Taylor–Aris spreading of a precursor pulse in a flat inlet duct

A short pulse of precursor released into a carrier gas reaches the far end of a duct spread out in time. Two processes set the spread: diffusion along the duct, and the velocity difference between the middle of the gap and the walls, which diffusion across the gap moderates. This text derives the variance of the arrival time from the transport equation and applies it to a model duct carrying HfCl4 in N2.

1. Premises and conventions

The duct is the space between two parallel plates at y = 0 and y = H, so H is the full gap. Gas flows along x. Nothing depends on the third coordinate. The premises are:

(a) The flow is steady, laminar and fully developed, with no slip at the plates. Temperature, gas density and viscosity are constant. The mean speed over the gap is u.
(b) The precursor is dilute. It does not alter the flow, and its diffusivity D in the carrier is constant.
(c) The plates neither adsorb nor react with the precursor, so ∂c/∂y = 0 at y = 0 and y = H, where c(x,y,t) is the precursor concentration.
(d) The precursor is released at x = 0 and t = 0. Section 7 treats a release of finite duration.
(e) The duct continues undisturbed past the observation plane x = L. At each fixed place the signal falls faster than any power of t at late times.

Angle brackets denote the average over the gap: ⟨f⟩ = (1/H) ∫ f dy from 0 to H. The scaled height is η = y/H.

For the flow in (a), the axial momentum balance makes d²v/dy² a constant. With v = 0 at both plates, v is proportional to η(1 − η). Since ⟨η(1 − η)⟩ = 1/6, the profile with mean u is

v(y) = 6u η(1 − η).

Its maximum, at η = 1/2, is 3u/2. The concentration obeys

∂c/∂t + v ∂c/∂x = D(∂²c/∂x² + ∂²c/∂y²).   (1)

2. Equations for the time moments

A sensor at (x,y) records c as a function of time. Define the moments of this record,

T_p(x,y) = ∫ t^p c dt, from t = 0 to ∞, with p = 0, 1, 2.

The mean arrival time is τ = T₁/T₀, and the variance of the arrival time is V = T₂/T₀ − τ².

Multiply (1) by t^p and integrate over time at a place with x > 0. There c = 0 at t = 0, and premise (e) removes the contribution from late times. Integration by parts turns the first term into −p T_(p−1), and into zero for p = 0. With the shorthand

Λ = v ∂/∂x − D(∂²/∂x² + ∂²/∂y²),

the moments satisfy

Λ T₀ = 0,   Λ T₁ = T₀,   Λ T₂ = 2T₁,   (2)

with ∂T_p/∂y = 0 at both plates.

3. What transverse mixing means

A constant solves Λ W = 0. The other solutions are built from modes W = e^(−κx) φ(y), for which

D φ″ + (κv + Dκ²) φ = 0,   φ′ = 0 at both plates.   (3)

Multiply by the complex conjugate of φ, average, and integrate by parts:

Dκ²⟨|φ|²⟩ + κ⟨v|φ|²⟩ − D⟨|φ′|²⟩ = 0.

This quadratic in κ has real coefficients, a positive leading coefficient and a constant term that is not positive. Its roots are therefore real. Modes with κ < 0 grow exponentially downstream and are excluded by the undisturbed continuation in (e). Modes with κ > 0 decay.

The decay length can be bounded. For κ > 0 the factor w = κv + Dκ² is positive between the plates, and averaging (3) gives ⟨wφ⟩ = 0. Hence φ changes sign inside the gap. Also, w does not exceed w_m = 3uκ/2 + Dκ². Sturm's comparison theorem, applied with cos(y√(w_m/D)), states that φ, starting with zero slope at a plate, needs at least the distance (π/2)√(D/w_m) to reach its first zero. The same holds from the other plate. The gap must hold both distances, so H ≥ π√(D/w_m), or

Dκ² + 3uκ/2 ≥ π²D/H².

Solving for the smallest permitted κ and taking its reciprocal gives an upper bound for the decay length of every mode:

ℓ = (H²/π²) [3u/(4D) + √(9u²/(16D²) + π²/H²)].   (4)

The higher moments in (2) are driven by the lower ones, so they carry the same decaying exponentials, possibly multiplied by powers of x. "After transverse mixing" means that L is many times ℓ and these terms are dropped. What remains is a polynomial in x whose coefficients may depend on y.

4. Mean arrival time

In the mixed region T₀ is a constant. The second equation in (2) then becomes Λτ = 1. Try

τ = x/u + b(y) + constant.

Insertion gives

D b″ = v/u − 1 = 6η − 6η² − 1.

Integrate once from the plate at y = 0, where b′ = 0. Since dy = H dη,

b′ = (H/D)(3η² − 2η³ − η) = −(H/D) η(1 − η)(1 − 2η).   (5)

This also vanishes at η = 1, so both wall conditions are met. A second integration gives, up to a constant,

b = −(H²/(2D)) η²(1 − η)².

This function is lowest in the middle of the gap: the mean arrival is earliest there and latest at the plates. The delay between the two does not depend on x, because diffusion across the gap keeps exchanging molecules between fast and slow layers.

5. Growth of the variance

Apply Λ to τ². The product rule gives

Λ(τ²) = 2τ Λτ − 2D[(∂τ/∂x)² + (∂τ/∂y)²].

Here Λτ = 1. The third equation in (2), divided by the constant T₀, reads Λ(T₂/T₀) = 2τ. Subtracting the two results removes 2τ and leaves an equation for the variance alone:

Λ V = 2D[(∂τ/∂x)² + (∂τ/∂y)²] = 2D[1/u² + b′²].   (6)

The right side is a positive source that does not depend on x. The matching solution is

V = S x + q(y) + constant,

where S is the variance gained per unit length. Insertion in (6) gives

v S − D q″ = 2D[1/u² + b′²].

Average over the gap. Because q′ = 0 at both plates, ⟨q″⟩ = 0, and because ⟨v⟩ = u,

u S = 2D/u² + 2D⟨b′²⟩.   (7)

With this S the equation for q″ has zero net source, so a q that meets both wall conditions exists.

6. The average and the result

From (5),

⟨b′²⟩ = (H²/D²) ⟨η²(1 − η)²(1 − 2η)²⟩.

Set g = η(1 − η). Then (1 − 2η)² = 1 − 4g, and the average on the right is ⟨g²⟩ − 4⟨g³⟩. Direct integration gives ⟨g²⟩ = 1/30 and ⟨g³⟩ = 1/140, so

⟨g²⟩ − 4⟨g³⟩ = 1/30 − 1/35 = 1/210.

Thus ⟨b′²⟩ = H²/(210 D²). Put this in (7) and divide by u:

S = 2D/u³ + H²/(105 u D) = 2D_eff/u³,

D_eff = D[1 + u²H²/(210 D²)].   (8)

At the plane x = L the variance is S L plus a term that does not grow with L. To leading order for a long duct,

σ_t² = 2 D_eff L/u³.   (9)

The name D_eff is justified by a comparison. For plug flow, v = u at every height, so b′ = 0 and (7) gives S = 2D/u³. The real duct therefore gains variance at the rate of a plug flow with diffusivity D_eff.

The result does not depend on where in the gap the sensor sits. A change of height alters q(y), which has no factor L. If the sensor averages the signal over the gap with fixed nonnegative weights, the variance of b(y) under those weights is added, which also has no factor L. Between two planes in the mixed region, observed in the same way, these terms cancel, and the variance increases by 2D_eff/u³ times their separation.

Equation (8) has two competing parts. Axial diffusion contributes D. The velocity profile contributes u²H²/(210 D), which falls as D rises, because faster exchange across the gap evens out the speeds that a molecule samples. At fixed u and H, setting the derivative of D_eff with respect to D to zero gives

1 − u²H²/(210 D²) = 0,   so D* = uH/√210.

The second derivative is positive, so D* gives the smallest D_eff. Below D*, a larger diffusivity narrows the pulse. Above D*, it widens the pulse.

7. A valve pulse of finite duration

Let the valve release precursor at a constant rate for a time t_v. Equation (1) is linear and the flow is steady, so the signal is the sum of equal, time-shifted copies of the short-pulse signal. It is a convolution, and variances add under convolution. A uniform release has variance

(1/t_v) ∫ (t − t_v/2)² dt = t_v²/12, from t = 0 to t_v,

and the total is

σ_total² = 2 D_eff L/u³ + t_v²/12.   (10)

The pulse counts as short when the last term is small compared with the first.

8. Numerical illustration: HfCl4 in N2

Consider a flat heated inlet duct with full gap H = 10 mm and length L = 1 m. The N2 carrier moves at mean speed u = 10 m/s, and the valve releases HfCl4 for t_v = 5 ms. The diffusivity of HfCl4 in N2 at the duct's temperature and pressure is an assumed model parameter, D = 30 cm²/s. The premises of Section 1 are taken to hold, including nonadsorbing walls. The numbers below are therefore results for this model duct.

Step 1: check the mixing. Equation (4) gives ℓ = 50.9 mm, so L/ℓ = 19.7. Each decaying mode has shrunk by at least the factor e^(−L/ℓ) = 2.9 × 10⁻⁹ on reaching the end of the duct.

Step 2: find the effective diffusivity. The ratio uH/D is 33.3, and the velocity-profile term in (8) is u²H²/(210 D²) = 5.29. Hence D_eff = 189 cm²/s.

Step 3: find the arrival-time spread. The mean transit time L/u is 100 ms. Equation (9) gives

σ_t² = 37.7 ms²,   σ_t = 6.14 ms.

Axial diffusion alone, with D in place of D_eff, would give a standard deviation of 2.45 ms. In this duct the velocity profile is the larger source of spreading.

Step 4: add the valve time. The release contributes t_v²/12 = 2.08 ms², which is less than a tenth of σ_t². Equation (10) gives a total standard deviation of 6.31 ms.

Step 5: see which way D acts. The diffusivity of least spreading is D* = 69.0 cm²/s, which lies above the assumed D. At the same u and H, a moderate increase of D towards D* would therefore narrow the arriving HfCl4 pulse.

The curves for axial diffusion and for the velocity profile cross at D*, exactly where their sum σ_t² is smallest. The plot shows these variances from (9) against D, with H = 10 mm, u = 10 m/s and L = 1 m held fixed and the valve time left out. The assumed D lies on the falling branch of σ_t², where the velocity profile dominates.

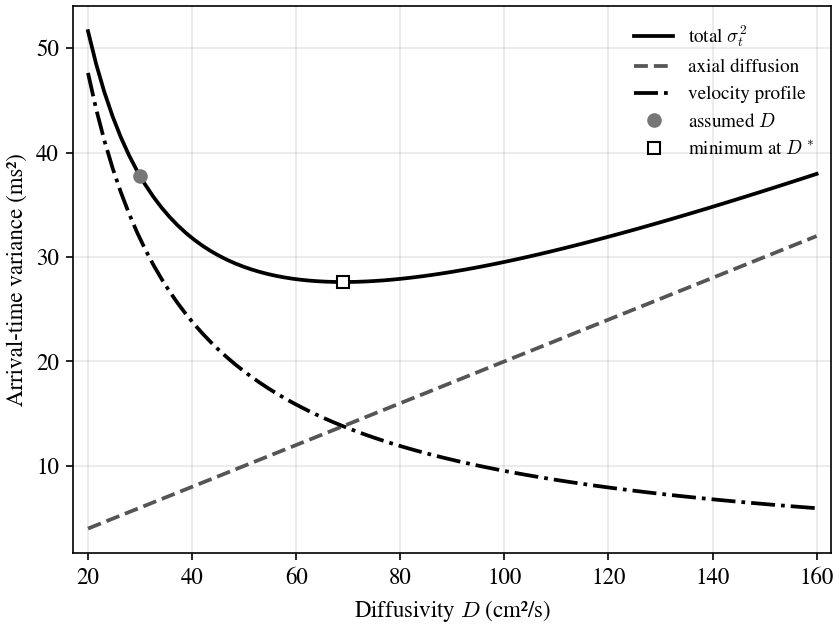

